\section*{Current after a potential step: first-order deposition from a still bath}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The electrode is a plane at $x=0$. The bath fills $x>0$ and has no far boundary. All quantities depend on $x$ and the time $t$ alone.
\item One dissolved species carries the metal. Its concentration is $C(x,t)$, and it moves by diffusion with constant coefficient $D$. Convection and migration are absent.
\item Before the step the bath is uniform: $C=c$.
\item At $t=0$ the potential jumps to a value at which the metal deposits irreversibly. The rate per unit area is $k\,C(0,t)$, with $k$ constant for $t>0$. There is no back reaction.
\item The surface stays at $x=0$ and its active area is constant.
\item $j$ is the faradaic current density, counted positive for deposition. Charging of the double layer is not part of it. Each deposited ion takes up $n$ electrons.
\item $C$ and $\partial C/\partial x$ are bounded.
\end{itemize}

Faraday's law turns the rate into a current density:
\begin{equation}
j(t)=nFk\,C(0,t).
\label{eq:faraday}
\end{equation}
The current that would flow with the surface concentration still at $c$ is the kinetic current density
\begin{equation}
j_k=nFkc .
\label{eq:jk}
\end{equation}
The task is to find $C(0,t)$, and then to recover $j_k$ from readings of $j(t)$.

\subsection*{2. The boundary-value problem}

Fick's second law and the initial state give
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}\quad(x>0,\ t>0),
\qquad C(x,0)=c .
\label{eq:pde}
\end{equation}
The diffusive flux in the direction of $+x$ is $-D\,\partial C/\partial x$, so the flux towards the electrode is $+D\,\partial C/\partial x$. At the surface it supplies what the reaction consumes:
\begin{equation}
D\left.\frac{\partial C}{\partial x}\right|_{x=0}=k\,C(0,t).
\label{eq:robin}
\end{equation}
This condition mixes $C$ with its gradient. A change of unknown removes the mixture.

\subsection*{3. Reduction to a surface held at zero}

Define
\begin{equation}
\varphi(x,t)=C-\frac{D}{k}\frac{\partial C}{\partial x}.
\label{eq:phi}
\end{equation}
Three properties follow.
\begin{enumerate}
\item The diffusion equation is linear with constant coefficients. Hence $\partial C/\partial x$ satisfies it whenever $C$ does, and so does $\varphi$.
\item The initial profile is flat, so $\varphi(x,0)=c$ for $x>0$.
\item Condition \eqref{eq:robin} states that $\varphi(0,t)=0$ for $t>0$.
\end{enumerate}
So $\varphi$ solves the problem of a surface held at zero concentration. Neither the equation nor the data for $\varphi$ contain a length, which suggests the trial form
\begin{equation}
\varphi=c\,g(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
\end{equation}
The derivatives are
\begin{equation}
\frac{\partial\varphi}{\partial t}=-\frac{c\,\eta}{2t}\,g'(\eta),
\qquad
D\frac{\partial^2\varphi}{\partial x^2}=\frac{c}{4t}\,g''(\eta).
\end{equation}
Equating them gives $g''=-2\eta g'$, hence $g'=A\,e^{-\eta^2}$. The surface value requires $g(0)=0$, and the initial value requires $g(\infty)=1$. Since $\int_0^\infty e^{-\eta^2}d\eta=\sqrt{\pi}/2$, the constant is $A=2/\sqrt{\pi}$, and
\begin{equation}
\varphi(x,t)=c\,\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\label{eq:phisol}
\end{equation}
By the maximum principle for bounded solutions on the half line, no other bounded $\varphi$ has these data.

\subsection*{4. Back to the concentration}

At fixed $t$, definition \eqref{eq:phi} is a first-order linear equation in $x$:
\begin{equation}
\frac{\partial C}{\partial x}-\frac{k}{D}C=-\frac{k}{D}\varphi .
\end{equation}
Multiply by $e^{-kx/D}$. The left side becomes a derivative:
\begin{equation}
\frac{\partial}{\partial x}\left(e^{-kx/D}C\right)=-\frac{k}{D}\,e^{-kx/D}\varphi .
\end{equation}
Integrate from $x$ to $\infty$. The upper end contributes nothing, because $C$ is bounded. This leaves
\begin{equation}
C(x,t)=\frac{k}{D}\int_x^\infty e^{-k(y-x)/D}\,\varphi(y,t)\,dy .
\label{eq:Cint}
\end{equation}

\textbf{Check of the construction.} With $y=x+z$ the integral is a weighted sum of shifted solutions $\varphi(x+z,t)$. Each obeys the diffusion equation, so $C$ does. As $t\to0$, $\varphi\to c$, and the weight $(k/D)e^{-kz/D}$ integrates to 1, so $C\to c$. At $x=0$, $\varphi=0$ in \eqref{eq:phi} is condition \eqref{eq:robin}. Since $0\le\varphi<c$, also $0<C<c$, and $\partial C/\partial x=(k/D)(C-\varphi)$ is bounded. All premises are met.

\textbf{Evaluation.} Integrate \eqref{eq:Cint} by parts, with $-e^{-k(y-x)/D}$ as the antiderivative of the weight:
\begin{equation}
C(x,t)=\varphi(x,t)+\int_x^\infty e^{-k(y-x)/D}\,
\frac{c}{\sqrt{\pi Dt}}\,e^{-y^2/(4Dt)}\,dy .
\end{equation}
Complete the square in the exponent:
\begin{equation}
\frac{y^2}{4Dt}+\frac{ky}{D}=\frac{(y+2kt)^2}{4Dt}-\frac{k^2t}{D}.
\end{equation}
Substitute $w=(y+2kt)/(2\sqrt{Dt})$, so that $dy=2\sqrt{Dt}\,dw$. The remaining integral is a complementary error function, and
\begin{equation}
\frac{C(x,t)}{c}=\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right)
+\exp\!\left(\frac{kx}{D}+\frac{k^2t}{D}\right)
\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+k\sqrt{\frac{t}{D}}\right).
\label{eq:profile}
\end{equation}

\subsection*{5. The current}

Set $x=0$ in \eqref{eq:profile} and insert the result in \eqref{eq:faraday}:
\begin{equation}
\boxed{\,j(t)=nFkc\,\exp\!\left(\frac{k^2t}{D}\right)
\operatorname{erfc}\!\left(k\sqrt{\frac{t}{D}}\right)}
\label{eq:main}
\end{equation}
One dimensionless variable carries the whole time dependence:
\begin{equation}
\frac{j}{j_k}=f(u),\qquad f(u)=e^{u^2}\operatorname{erfc}u,
\qquad u=k\sqrt{\frac{t}{D}} .
\label{eq:f}
\end{equation}
The ratio $j/j_k$ equals $C(0,t)/c$. The time scale is $D/k^2$, where $u=1$ and the current has dropped to 0.428 of $j_k$.

A second form of $f$ makes its limits and bounds easy to read. Write $\operatorname{erfc}u=(2/\sqrt\pi)\int_u^\infty e^{-w^2}dw$ and put $w=u+y$. Then $u^2-w^2=-y^2-2uy$, so
\begin{equation}
f(u)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2uy}\,dy .
\label{eq:fint}
\end{equation}
Each derivative with respect to $u$ brings down a factor $-2y$. Hence, for $u\ge0$, $f>0$, $f'<0$, $f''>0$ and $f'''<0$. The current falls steadily, and its plot against $\sqrt t$ is convex.

\subsection*{6. Short times}

The moments $\int_0^\infty y\,e^{-y^2}dy=1/2$, $\int_0^\infty y^2e^{-y^2}dy=\sqrt\pi/4$ and $\int_0^\infty y^3e^{-y^2}dy=1/2$ give
\begin{equation}
f(0)=1,\qquad f'(0)=-\frac{2}{\sqrt\pi},\qquad f''(0)=2,
\qquad f'''(0)=-\frac{8}{\sqrt\pi}.
\end{equation}
The Taylor series therefore begins
\begin{equation}
\frac{j}{j_k}=1-\frac{2u}{\sqrt\pi}+u^2-\frac{4u^3}{3\sqrt\pi}+\dots
\label{eq:series}
\end{equation}
To first order in $u$,
\begin{equation}
\boxed{\,j(t)\simeq nFkc\left(1-2k\sqrt{\frac{t}{\pi D}}\right),
\qquad k\sqrt{t/D}\ll1\,}
\label{eq:short}
\end{equation}
The error has a bound. Since $f''$ is positive and decreasing, $0<f''(\xi)<2$ for $\xi>0$. Taylor's theorem with the second-order remainder then gives, for $u>0$,
\begin{equation}
0<f(u)-\left(1-\frac{2u}{\sqrt\pi}\right)<u^2 .
\label{eq:bound}
\end{equation}
The straight line lies below the true current, by less than $j_kk^2t/D$.

\subsection*{7. Long times}

Put $z=2uy$ in \eqref{eq:fint}:
\begin{equation}
\sqrt\pi\,u\,f(u)=\int_0^\infty e^{-z}\,e^{-z^2/(4u^2)}\,dz .
\end{equation}
For $a>0$, $1-a<e^{-a}<1$. With $\int_0^\infty z^2e^{-z}dz=2$ this yields
\begin{equation}
1-\frac{1}{2u^2}<\sqrt\pi\,u\,f(u)<1 .
\label{eq:long}
\end{equation}
So $f\to1/(\sqrt\pi u)$ for $u\to\infty$, and
\begin{equation}
j(t)\to nFc\sqrt{\frac{D}{\pi t}} .
\end{equation}
This is the Cottrell current. The rate constant has cancelled from it, so the leading long-time term carries no information on $k$.

\subsection*{8. Charge and mean current}

Differentiating $f=e^{u^2}\operatorname{erfc}u$ gives
\begin{equation}
f'(u)=2u\,f(u)-\frac{2}{\sqrt\pi}.
\label{eq:ode}
\end{equation}
From $t=Du^2/k^2$ follows $dt=(2D/k^2)\,u\,du$. The charge per unit area is then
\begin{equation}
q(t)=\int_0^t j\,dt'=\frac{j_kD}{k^2}\int_0^u2vf(v)\,dv
=\frac{j_kD}{k^2}\left[f(u)-1+\frac{2u}{\sqrt\pi}\right].
\label{eq:charge}
\end{equation}
Insert \eqref{eq:series} and divide by $t$:
\begin{equation}
\frac{q(t)}{t}=j_k\left(1-\frac{4}{3}\,k\sqrt{\frac{t}{\pi D}}+\dots\right).
\end{equation}
The mean current since the step has the same intercept $j_k$ as the instantaneous current, but two thirds of its initial slope in $\sqrt t$. The two kinds of reading must not be mixed on one line.

\subsection*{9. Extrapolation from two readings}

Let $j_1$ and $j_2$ be instantaneous readings at $t_1<t_2$, with $u_1$ and $u_2$ the corresponding values of $u$. The straight line through them in a plot of $j$ against $\sqrt t$ has slope and intercept
\begin{equation}
S=\frac{j_2-j_1}{\sqrt{t_2}-\sqrt{t_1}},\qquad
J_0=\frac{\sqrt{t_2}\,j_1-\sqrt{t_1}\,j_2}{\sqrt{t_2}-\sqrt{t_1}} .
\label{eq:line}
\end{equation}

\textbf{Intercept.} In the variable $u$ the line interpolates $f$ linearly at $u_1$ and $u_2$. The interpolation error theorem, applied at $u=0$, gives
\begin{equation}
1-\frac{J_0}{j_k}=\frac{f''(\xi)}{2}\,u_1u_2,\qquad 0<\xi<u_2 .
\end{equation}
With $0<f''(\xi)<2$,
\begin{equation}
\boxed{\,0<1-\frac{J_0}{j_k}<\frac{k^2\sqrt{t_1t_2}}{D}\,}
\label{eq:interc}
\end{equation}
The intercept is too low, and it tends to $j_k$ as both times shrink. To keep the relative shortfall below a tolerance $\varepsilon$ it suffices that
\begin{equation}
\sqrt{t_1t_2}\le\frac{\varepsilon D}{k^2}.
\label{eq:window}
\end{equation}
The right side decreases with $k$ and increases with $D$, so an upper estimate of $k$ together with a lower estimate of $D$ is enough to choose the window.

\textbf{Slope.} The initial slope is $S_0=-2j_kk/\sqrt{\pi D}$, from \eqref{eq:short}. Integrate \eqref{eq:ode} from $u_1$ to $u_2$ and divide by $u_2-u_1$:
\begin{equation}
\frac{f(u_2)-f(u_1)}{u_2-u_1}+\frac{2}{\sqrt\pi}
=\frac{1}{u_2-u_1}\int_{u_1}^{u_2}2uf(u)\,du .
\end{equation}
Since $0<f<1$ for $u>0$, the right side lies between 0 and $u_1+u_2$. Multiplication by $\sqrt\pi/2$ gives
\begin{equation}
0<1-\frac{S}{S_0}<\frac{\sqrt\pi}{2}\,(u_1+u_2).
\label{eq:slope}
\end{equation}
The bound on the slope error is of first order in $u$, that on the intercept error of second order.

\textbf{Two estimates of $k$.} If $c$ is known, the intercept gives
\begin{equation}
k_I=\frac{J_0}{nFc}.
\label{eq:kI}
\end{equation}
If $D$ is known instead, the ratio of initial slope to kinetic current, $-S_0/j_k=2k/\sqrt{\pi D}$, suggests
\begin{equation}
k_S=\frac{\sqrt{\pi D}}{2}\,\frac{-S}{J_0}.
\label{eq:kS}
\end{equation}

\subsection*{10. Numerical illustration: a model silver bath}

Take a model cyanide-free bath in which one dissolved complex carries one Ag$^+$ ion, so $n=1$. The assumed parameters are $k=$ 0.001~cm\,s$^{-1}$ (that is, 10~$\mu$m\,s$^{-1}$), $D=$ 500~$\mu$m$^2$\,s$^{-1}$ and $c=$ 50~mol\,m$^{-3}$. The results below belong to this model.

The kinetic current density \eqref{eq:jk} is 4.82~mA\,cm$^{-2}$, and the time scale $D/k^2$ is 5~s. For a tolerance of 1\,\% in the intercept, condition \eqref{eq:window} asks for $\sqrt{t_1t_2}$ of at most 50~ms.

Readings are generated from \eqref{eq:main} in two windows. Window A, at 10 and 40~ms, meets the condition. Window B, at 250 and 1000~ms, does not. Equations \eqref{eq:line}, \eqref{eq:kI} and \eqref{eq:kS} then give:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Window A & Window B \\
\hline
$j_1$ (mA\,cm$^{-2}$) & 4.59 & 3.81 \\
$j_2$ (mA\,cm$^{-2}$) & 4.37 & 3.11 \\
Intercept $J_0$ (mA\,cm$^{-2}$) & 4.81 & 4.52 \\
Shortfall $1-J_0/j_k$ (\%) & 0.362 & 6.30 \\
Bound from \eqref{eq:interc} (\%) & 0.400 & 10 \\
$k_I$ ($\mu$m\,s$^{-1}$) & 9.96 & 9.37 \\
$k_S$ ($\mu$m\,s$^{-1}$) & 8.93 & 6.20 \\
\hline
\end{tabular}
\end{center}

In both windows the shortfall stays within its bound, and $k_I$ is closer than $k_S$ to the value of $k$ put in. Window A returns the kinetic current within the chosen tolerance; window B misses it by 6.30\,\%.

The plot below shows the current density \eqref{eq:main} against $\sqrt t$ for $n=1$, $k=$ 10~$\mu$m\,s$^{-1}$, $D=$ 500~$\mu$m$^2$\,s$^{-1}$ and $c=$ 50~mol\,m$^{-3}$, with the straight lines through the two readings of each window continued to $t=0$. The line from window A meets the vertical axis almost where the curve starts, at $j_k$. The curve is convex, so the line from window B is less steep and meets the axis visibly lower, at 4.52~mA\,cm$^{-2}$.

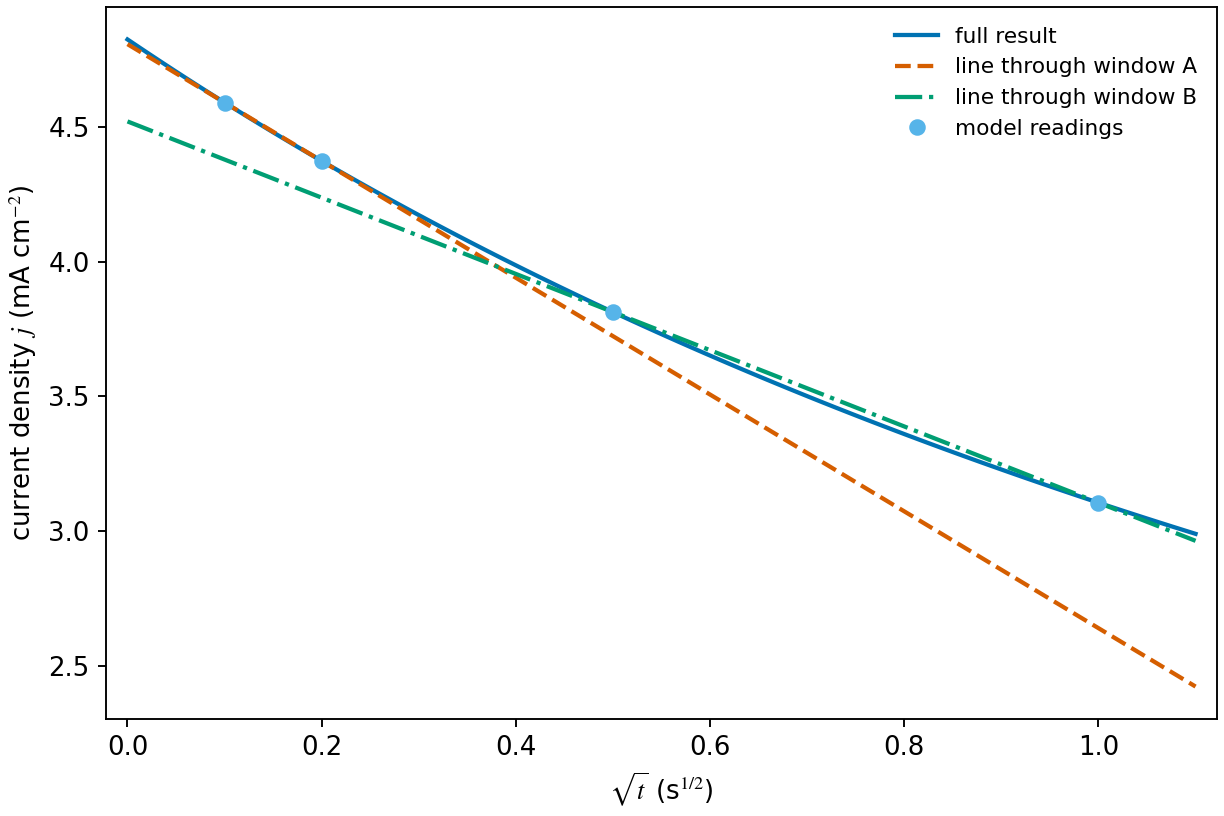

